# Effective-permittivity limit: inverting data for diamond fins between SrTiO₃ pillars

**Data and task.** These values are made up for the exercise and rounded as data are. In a series at fixed pitch and fill fraction, I vary drift length and acceptor density together so that every sample blocks the same voltage. The sample with the least specific resistance gives:

| Quantity | Value | Relative standard error |
|---|---|---|
| Blocking voltage $V$ | 820 V | 1 % |
| Drift length $L$ | 6.1 µm | 1 % |
| Specific resistance $R$ | 3.86 × 10⁻⁵ Ω cm² | 3 % |
| Capacitance per total area at $V$, $C$ | 2.29 × 10⁻⁸ F/cm² | 2 % |

I want the critical field $E_c$, the diamond fill fraction $f$, the hole mobility $\mu$ and the acceptor density $N$ in the fins.

**Premises.** The acceptors are fully ionised, the SrTiO₃ and the interfaces are charge-free, and the permittivities are field-independent. Holes conduct across the full fin width, with $\mu$ independent of $N$; contact resistance is zero. Blocking ends when the peak vertical field reaches $E_c$. Compiled static dielectric constants are $\kappa_s=$ 5.7 for diamond (Ioffe Institute) and $\kappa_i=$ 310 for SrTiO₃ (Jiawang Hong 2013); I hold both fixed.

**Fine-pitch field.** The blocking junction is at $y=0$ and the field points along $+y$. Away from the contacts I try
$$\phi=-E_c y+\tfrac12 b y^2+\psi(x).$$
Poisson's equation gives $\psi''=qN/\varepsilon_s-b$ in the fins and $\psi''=-b$ in the insulator. With $\psi'=0$ at the pillar centres and pitch $p$, continuity of $\varepsilon\psi'$ requires
$$(qN-\varepsilon_s b)\frac{fp}{2}=\varepsilon_i b\frac{(1-f)p}{2}.$$
Hence
$$b=\frac{qfN}{\varepsilon},\qquad \varepsilon=f\varepsilon_s+(1-f)\varepsilon_i .$$
At fixed $f$, $N$ and $L$, the lateral field and the contact corrections scale as $p$. As $p\to0$ there remains $E=E_c-by$.

**Optimum.** For a fully depleted layer,
$$V=E_cL-\frac{qfNL^2}{2\varepsilon},\qquad R=\frac{L}{q\mu fN}=\frac{L^3}{2\mu\varepsilon(E_cL-V)}.$$
Full depletion means $L/2\le V/E_c<L$; any further length is undepleted and adds resistance. Setting $dR/dL=0$ gives $3(E_cL-V)=E_cL$, so
$$L=\frac{3V}{2E_c},\qquad R=\frac{L^3}{\mu\varepsilon V}.$$
The derivative changes from negative to positive there, so this is the minimum. The far-end field is $E_c/3>0$, hence $C=\varepsilon/L$.

**Inversion.** With $\kappa=CL/\varepsilon_0$,
$$E_c=\frac{3V}{2L},\quad f=\frac{\kappa_i-\kappa}{\kappa_i-\kappa_s},\quad \mu=\frac{L^2}{RCV},\quad N=\frac{CV}{qLf}.$$
The data give $\kappa=$ 158.

How much resistance does a drift length away from the optimum cost? The curve shows $R(L)$ for a fully depleted layer, with $N$ adjusted at each length to keep $V=$ 820 V and with $E_c=$ 0.202 V/nm, $\mu=$ 513 cm²/(V s) and $\kappa=$ 158 held at the values inferred from the chosen sample. That sample sits at the minimum by construction; $R$ climbs steeply towards shorter layers and only gently towards longer ones.

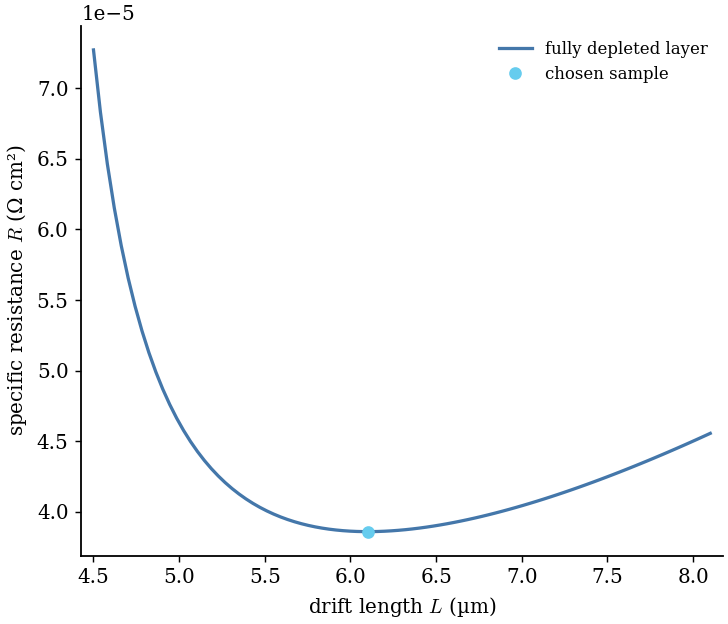

**Errors.** I write $\delta_X=dX/X$ and $s=\kappa/(\kappa_i-\kappa)$. Differentiating,
$$\delta_{E_c}=\delta_V-\delta_L,\qquad \delta_f=-s(\delta_C+\delta_L),$$
$$\delta_\mu=2\delta_L-\delta_R-\delta_C-\delta_V,$$
$$\delta_N=(1+s)\delta_C+\delta_V+(s-1)\delta_L.$$
I take the reading errors as independent and small, and the chosen sample as lying at the minimum. Squaring each coefficient times its standard error, summing and taking the root gives:

| Parameter | Inferred value | Standard error |
|---|---|---|
| $E_c$ | 0.202 V/nm | 1.4 % |
| $f$ | 0.500 | 2.3 % |
| $\mu$ | 513 cm²/(V s) | 4.2 % |
| $N$ | 3.84 × 10¹⁷ cm⁻³ | 4.2 % |

Both $f$ and $N$ contain $C$ and $L$, so I combined their shared errors before squaring. The resistance reading contributes the largest term to the error in $\mu$; the capacitance reading does so for $N$.